Optimum hydrogen anneal temperature for etched interfaces

THE RESULT, TO WHICH THE COMMENTS BELOW REFER

Defect sites on an etched interface are passivated by hydrogen at the rate kf p per open site and reopened by dissociation at the rate kd per passivated site. The activation energies are Ef and Ed, with Ed > Ef > 0. After an anneal of fixed time t at fixed pressure p, the fraction of sites still open is least, to leading order in small r, at the temperature where

x exp(−x) = r (Ed − Ef)/Ef, with x > 1. (1)

Here x = kf p t and r = kd/(kf p), both taken at that temperature.

COMMENT 1. On "the fraction of sites still open": the premises

Let f be the probability that a site is open. Averaged over many alike sites, f is the fraction of sites still open. The premises are:

(a) All sites are alike and independent, and each is either open or passivated.
(b) Every site sees the same constant hydrogen pressure p, and passivation is of first order in p.
(c) Dissociation is of first order in the passivated sites, and the hydrogen it releases leaves p unchanged.
(d) The temperature T is constant during the time t.
(e) All sites are open at the start, so f = 1 at time zero.
(f) Both rate constants follow the Arrhenius law with constant prefactors: kf = Af exp(−β Ef) and kd = Ad exp(−β Ed), where β = 1/(kB T).

Open sites are lost at the rate kf p f and gained at the rate kd (1 − f). Hence, with s the time elapsed,

df/ds = −kf p f + kd (1 − f). (2)

COMMENT 2. On "After an anneal of fixed time t": the solution

Setting df/ds = 0 in (2) gives the stationary value kd/(kf p + kd) = r/(1 + r). The deviation from it obeys a linear equation with decay rate kf p + kd. It starts at 1 − r/(1 + r) = 1/(1 + r). At s = t the exponent is (kf p + kd) t = (1 + r) x, so

f = [r + exp(−y)]/(1 + r), with y = (1 + r) x. (3)

The term r comes from dissociation and the term exp(−y) from the unfinished approach to the stationary value. The optimum balances the changes of these two terms with temperature, which need not make the terms themselves equal.

COMMENT 3. On "fixed time": what varies with temperature

Since t and p are fixed, x varies as exp(−β Ef) and r varies as exp[−β(Ed − Ef)]. Therefore

dx/dβ = −Ef x, dr/dβ = −(Ed − Ef) r.

For y the product rule gives

dy/dβ = (1 + r) dx/dβ + x dr/dβ = −x [(1 + r) Ef + r (Ed − Ef)] = −x (Ef + r Ed).

The variable β is convenient because dT/dβ = −kB T² is nonzero. A stationary point in β is therefore a stationary point in T, and a minimum in one is a minimum in the other.

COMMENT 4. On "is least": the condition before any approximation

Differentiate the two parts of (3) separately:

d/dβ [r/(1 + r)] = −(Ed − Ef) r/(1 + r)²,

d/dβ [exp(−y)/(1 + r)] = x (Ef + r Ed) exp(−y)/(1 + r) + (Ed − Ef) r exp(−y)/(1 + r)².

Add them, replace x by y/(1 + r) and take out a common factor:

df/dβ = exp(−y)/(1 + r)² · { y (Ef + r Ed) − (Ed − Ef) r [exp(y) − 1] }. (5)

The factor before the brace is positive, so the brace decides the sign. Write m = (Ed − Ef)/Ef, which is positive, so that Ed/Ef = 1 + m. The brace vanishes when

[exp(y) − 1]/y = 1/(m r) + (1 + m)/m. (6)

COMMENT 5. On "the temperature": there is at most one

Put a = Af p t and b = Ad/(Af p). Then x = a exp(−β Ef), and eliminating β gives r = b (x/a)^m. As T rises, x rises, and so do r and y.

The left side of (6) has the series 1 + y/2 + y²/6 + …, whose coefficients are all positive. It therefore increases with temperature. The right side decreases, because r increases. The two sides can cross once at most.

Let x run formally from 0 to ∞. As x → 0 the left side tends to 1 while the right side grows without bound. As x → ∞ the left side grows without bound while the right side tends to (1 + m)/m. Exactly one crossing exists. It belongs to a positive finite temperature if its x is less than a, since β = ln(a/x)/Ef.

Below the crossing temperature the left side of (6) is the smaller one, the brace in (5) is positive, and f falls as T rises. Above it f rises with T. The crossing is therefore the minimum.

COMMENT 6. On "Ed > Ef": why the order matters

If Ed ≤ Ef, with both energies positive, the second term in the brace of (5), with its sign, is zero or positive, while the first is positive. Then df/dβ > 0 at every temperature, and f falls steadily as T rises. The condition Ed > Ef is what allows an interior minimum.

COMMENT 7. On "small r": from (6) to (1)

Multiply (6) by m r y/[exp(y) − 1], use y = (1 + r) x, and separate the factor x exp(−x). Without approximation,

x exp(−x) · G = m r, (7)

G = (1 + r) [1 + (1 + m) r] exp(−r x)/[1 − exp(−y)].

It remains to show that G → 1 when m is held fixed and the value of r at the optimum tends to zero. Smallness of r alone does not settle this, because G also contains r x and exp(−y).

First, the right side of (6) grows without bound as r → 0. Hence y → ∞, and exp(−y) → 0. Since x = y/(1 + r), x → ∞ too, which places the solution on the branch x > 1.

Second, (6) can be written m r = y [1 + (1 + m) r]/[exp(y) − 1]. Multiplying by y shows that r y → 0, because the exponential outgrows y². Since x < y, r x → 0 as well.

Every factor of G thus tends to 1, and (7) becomes x exp(−x) = m r. This is (1).

COMMENT 8. On "x > 1": where the other root comes from

The function x exp(−x) rises from 0 to exp(−1) at x = 1 and then falls towards 0. For 0 < m r < exp(−1), equation (1) therefore has two roots x for a given r.

The lower root tends to zero with r. There y → 0 also, so 1 − exp(−y) cannot be replaced by 1. Keeping it, the left side of (7) is y [1 + (1 + m) r]/[exp(y) − 1], which tends to 1 and cannot equal the small number m r. The lower root is created by the approximation and is no stationary point of f.

COMMENT 9. On "both taken at that temperature": how to solve (1)

The right side of (1) contains r, which itself depends on the unknown temperature. Insert r = b (x/a)^m into (1) and take logarithms:

x + (m − 1) ln x = Λ, with Λ = m ln a − ln(m b). (8)

The left side has the slope 1 + (m − 1)/x, which is positive for x > 1 because m > 0. It starts from 1 at x = 1 and grows without bound. Thus there is one root x > 1 when Λ > 1. The temperature follows from the definition of x:

T = Ef/[kB ln(a/x)]. (9)

The same form bounds the error. Taking the logarithm of (7) replaces Λ in (8) by Λ + ln G. For x > 1 the slope is at least the smaller of 1 and m. When both roots exceed 1, they therefore differ by at most |ln G| divided by that smaller number, with G taken at the root of (7). This difference vanishes in the limit of Comment 7.

COMMENT 10. On the fraction that remains

To leading order (3) reads f = r + exp(−x). At the optimum (1) gives exp(−x) = m r/x, so

f_min = r (1 + m/x). (10)

The ratio of the unfinished part to the dissociation part is m/x. It tends to zero in the limit of small r, since x → ∞ there.

COMMENT 11. On changing the time or the pressure

A longer anneal raises ln a and leaves b alone. Differentiating (8) gives d ln x/d ln t = m/(x + m − 1). Since β = ln(a/x)/Ef,

dT/d ln t = −kB T² (x − 1)/[Ef (x + m − 1)]. (11)

A higher pressure raises ln a and lowers ln b by the same amount. Then d ln x/d ln p = (m + 1)/(x + m − 1), and

dT/d ln p = −kB T² (x − 2)/[Ef (x + m − 1)]. (12)

More time lowers the optimum temperature whenever x > 1. More pressure lowers it when x > 2. The two thresholds differ because pressure also suppresses r, which by itself would permit a hotter anneal.

COMMENT 12. Numerical illustration: etched silicon fins in hydrogen

Consider a model of silicon fins whose etched sidewalls carry sites obeying premises (a) to (f). The fins are annealed in H2 at p = 10 atm for t = 1800 s. The following kinetic parameters are assumed, so the results belong to the model:

Ef = 1.5 eV
Ed = 2.8 eV
Af = 10⁹ per atm per s
Ad = 10¹² per s

Step 1. The dimensionless inputs are m = 0.867, a = 1.80 × 10¹³ and b = 100. They give Λ = 21.99.

Step 2. The root of (8) above 1 is x = 22.40.

Step 3. Equation (9) gives the optimum temperature T = 635.0 K.

Step 4. At this temperature r = 4.81 × 10⁻⁹. The two sides of (1) are x exp(−x) = 4.17 × 10⁻⁹ and m r = 4.17 × 10⁻⁹.

Step 5. Equation (10) gives the least open fraction, f_min = 5.00 × 10⁻⁹.

The correction factor of Comment 7, evaluated at this root, differs from 1 by 9.4 × 10⁻⁸. A direct minimisation of (3) over temperature, without the small-r step, gives 635.0 K.

The minimum is strongly lopsided in this model. An anneal 50 K below the optimum leaves f = 0.116, while one 50 K above it leaves f = 2.73 × 10⁻⁸. On the cold side the passivation is unfinished; on the hot side the stationary value has risen.

For comparison, keep the time and all assumed parameters but lower the pressure to 1 atm. Equations (8) to (10) then give T = 687.4 K and f_min = 3.08 × 10⁻⁷. Raising the pressure from 1 atm to 10 atm therefore lowers the optimum temperature by 52.4 K and divides the least open fraction by 61.6.

At both pressures the open fraction plunges to a minimum as the anneal temperature rises and then climbs more gently, and at the higher pressure the minimum is deeper and lies at a lower temperature. The curves show f from (3) against T at 10 atm and 1 atm, with t = 1800 s and the assumed kinetic parameters held fixed, and the vertical lines mark the optima from (9). The stationary value r/(1 + r), drawn for 10 atm, merges with f on the hot side of the minimum.

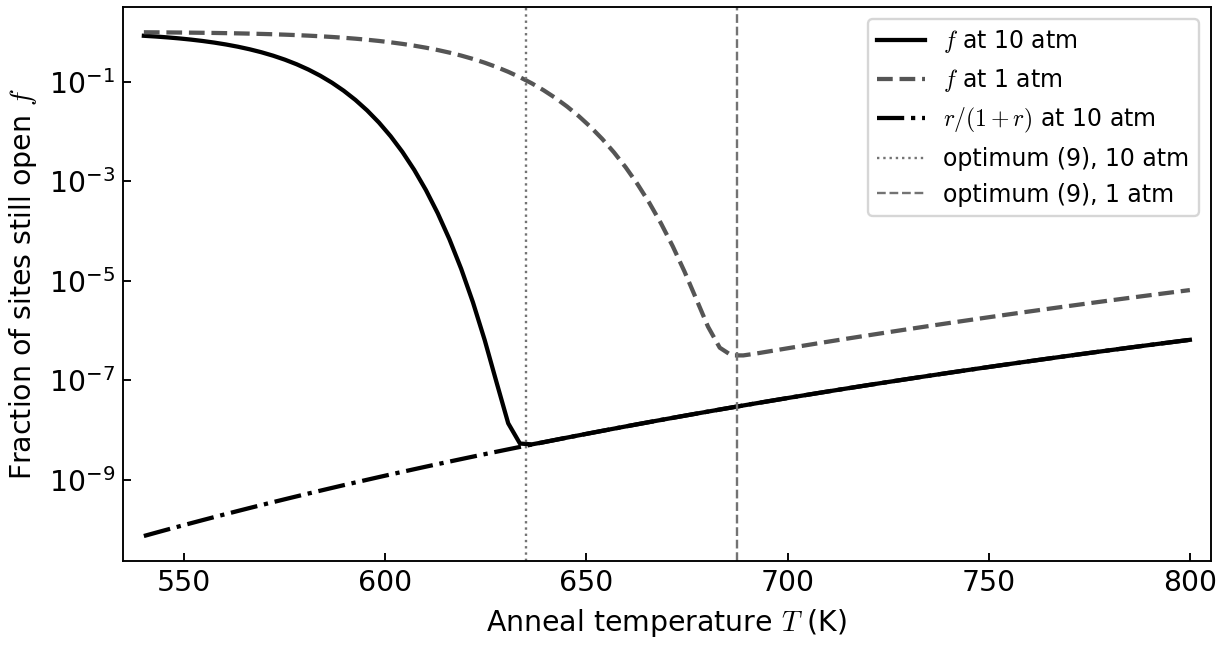

